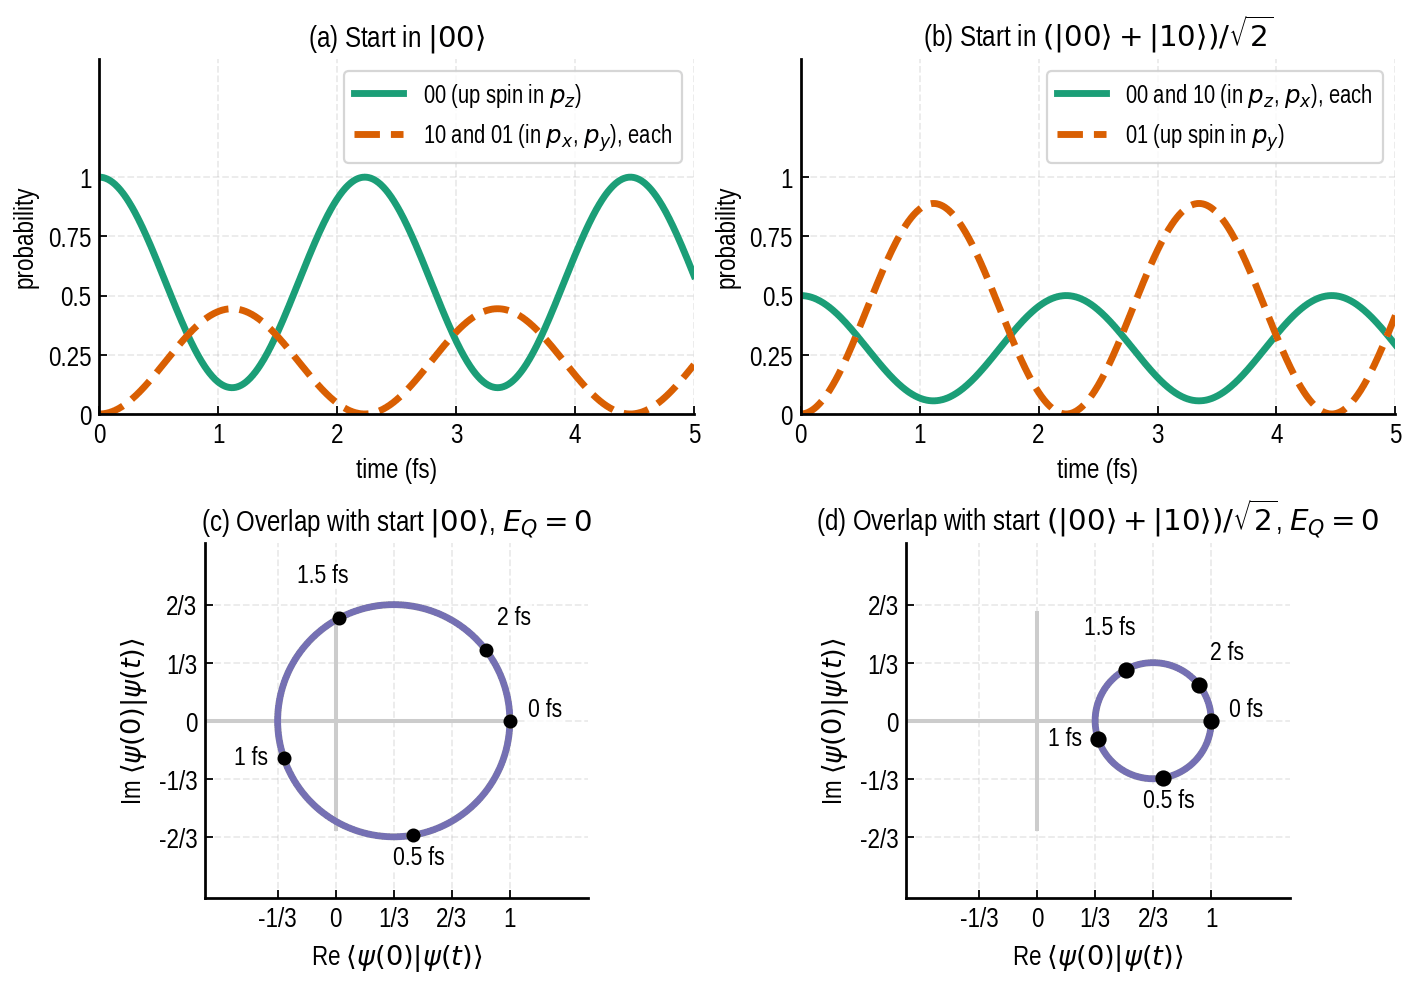

**Farid:** So this is a model arsenic atom with three 4p electrons, one spin up and two down. The labels 00, 10 and 01 say which p orbital holds the up spin. You start the atom in two different ways and let it run. I say both starts have the same average energy.

**Leilani:** I say they don't. What makes you think so?

**Farid:** The solid teal curves. In (b) the curve is for 00 and 10 *each*, so I double it. Then it starts at 1, dips to about 0.11 and comes back, just like the teal curve in (a). The amplitudes of 00 and 10 stay equal in (b), so the doubled curve is the chance of finding the atom in its starting state. That chance has the same history in both runs. Same history, same mixture of energy levels, same average.

**Leilani:** The doubling is right. But look at the lower panels, where the circles sit. If the mixtures were the same, (c) and (d) would show the same circle.

**Farid:** They clearly don't. But what does a circle have to do with energy?

**Leilani:** Each start is a mixture of just two energies. The lower one, $E_Q$, belongs to the quartet, with total spin 3/2. The upper one belongs to a doublet, with total spin 1/2. Call the gap between them $\Delta$, and let $w$ be the probability of finding the lower energy. The lower panels take $E_Q$ as zero, so that part of the state has a phase that stands still. The other part turns:

$$\langle\psi(0)|\psi(t)\rangle = w + (1-w)\,e^{-i\Delta t/\hbar}.$$

**Farid:** A fixed arrow of length $w$, with a turning arrow of length $1-w$ attached to its tip. So the centre of the circle gives the share of the lower level, and the radius gives the share of the upper one.

**Leilani:** And the order of the dots tells you that the turning part really is the upper one. From 0 fs the path goes down to 0.5 fs, so it runs clockwise, as the minus sign in the exponent requires for a positive energy.

**Farid:** Then in (c) the centre is at 1/3 and the radius is 2/3. In (d) the two lengths have changed places. All right, the mixtures differ. But why did my teal curves agree?

**Leilani:** They show the squared distance from the origin. Add two arrows with a given angle between them, and the length of the sum doesn't care which arrow was the fixed one. Try the dots at 1.5 fs.

**Farid:** In (c) the dot is almost straight above the origin, a little under 0.6 away. In (d) it's at roughly 0.5 across and 0.3 up, so the distance is $\sqrt{0.25+0.09}\approx 0.58$. The same distance in a different direction.

**Leilani:** So the probability of return can't tell a start that is mostly quartet from one that is mostly doublet. The phase can.

**Farid:** Can we get the average energies in electronvolts? No panel has an energy axis.

**Leilani:** We have a clock. One trip round the circle takes a time $T$, and $\Delta = h/T$, with $h = 4.14$ eV fs. Take $T$ from panel (a), and use two periods to read it better.

**Farid:** The teal curve is back at the top for the second time at about 4.5 fs. So $T\approx 2.25$ fs, and

$$\Delta \approx \frac{4.14}{2.25}\ \text{eV} \approx 1.84\ \text{eV}.$$

**Leilani:** Now weight it. The lower level contributes nothing, because we measure from there. The average is the radius times the gap.

**Farid:** For the start in 00 that's $\tfrac23\times 1.84 \approx 1.2$ eV above the quartet. With the radius from (d), the other start comes out at about 0.6 eV. So putting the up spin in an equal superposition of $p_z$ and $p_x$, with a plus sign, halves the average energy.

**Leilani:** Yes, and no single orbital explains that. With the up spin in $p_x$ alone, the average is the same 1.2 eV as in $p_z$ alone. The saving comes from the exchange coupling between the two arrangements, so it depends on their relative sign.

**Farid:** Would a real arsenic atom give these numbers?

**Leilani:** Smaller ones. This calculation lets only the 4s and 4p electrons rearrange, within those four orbitals, and it leaves out spin-orbit coupling. The measured doublet levels that correspond to our upper one lie near 1.3 eV, so our gap is too wide. A smaller gap would also mean a slower clock.

**Farid:** One more, then. Suppose a start had its average energy exactly halfway up the gap. Centre 1/2, radius 1/2…

**Leilani:** Where does that circle go?

**Farid:** Through the origin. Half a period after the start, there'd be no chance at all of finding the atom in the state it began in.